Electrons hop between a transistor's channel and traps in the oxide above it, so the number of trapped electrons fluctuates, with a noise spectrum $S_N(f)$. Suppose that the traps fill a layer 2.5 nm thick with uniform density, and that a process can clear them from only one third of it: the third nearest the channel, the middle or the deepest. Each third holds equally many traps and contributes equally to the total variance. The calculated curves show what each choice removes at a given frequency.

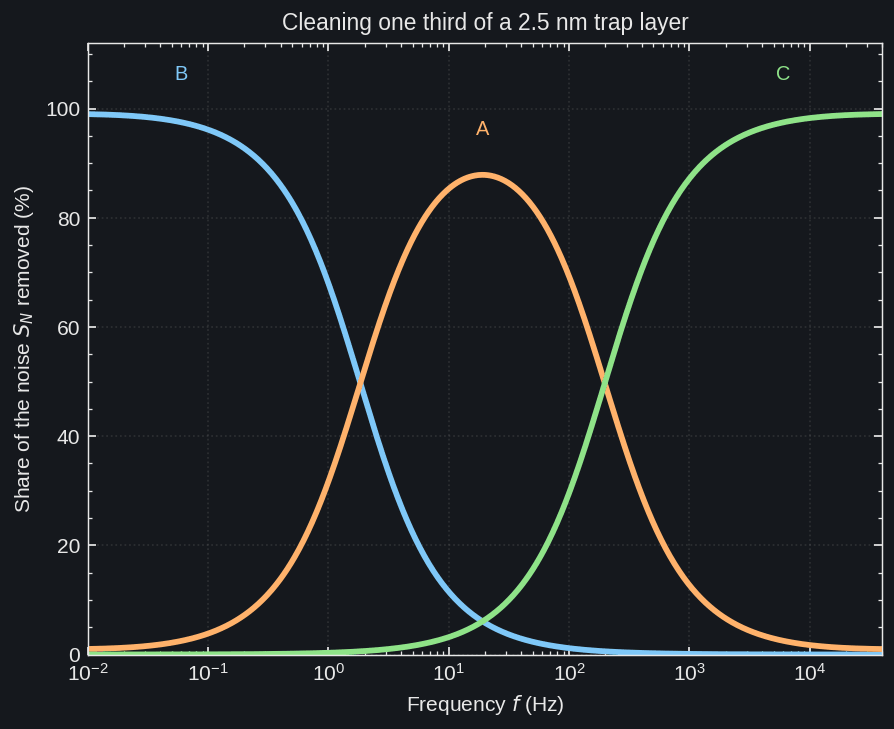

To match the curves to the thirds, use the traps' response times. Electrons reach the traps by tunnelling, so the time $\tau$ grows with depth $y$ as $e^{y/\lambda}$, where $\lambda$ is a decay length, taken as constant through the layer. At frequency $f$, the traps that contribute most have $2\pi f\tau \approx 1$. Slow noise therefore comes from deep traps: B clears the deepest third, A the middle and C the third next to the channel.

The best choice changes where the orange curve crosses the blue one, and again where it crosses the green one. At each of these crossings, the dominant traps sit on the boundary between two thirds, and both sides contribute equally. Read the two frequencies from the axis: their ratio is about 100. The boundaries are $2.5/3 = 0.83$ nm apart, so

$$e^{0.83\ \text{nm}/\lambda} \approx 100, \qquad \lambda \approx \frac{0.83\ \text{nm}}{\ln 100} \approx 0.18\ \text{nm}.$$

A few ångströms of depth thus decide which frequencies a trap disturbs.

Now compare the greatest heights of the three curves. The middle option never does as well as the outer two do at their best. Each trap's noise spreads over a range of frequencies, and the middle third has noisy neighbours on both sides. Directly below the orange maximum, blue and green meet: there, the noise that A leaves behind comes in equal parts from the deepest traps and the shallowest.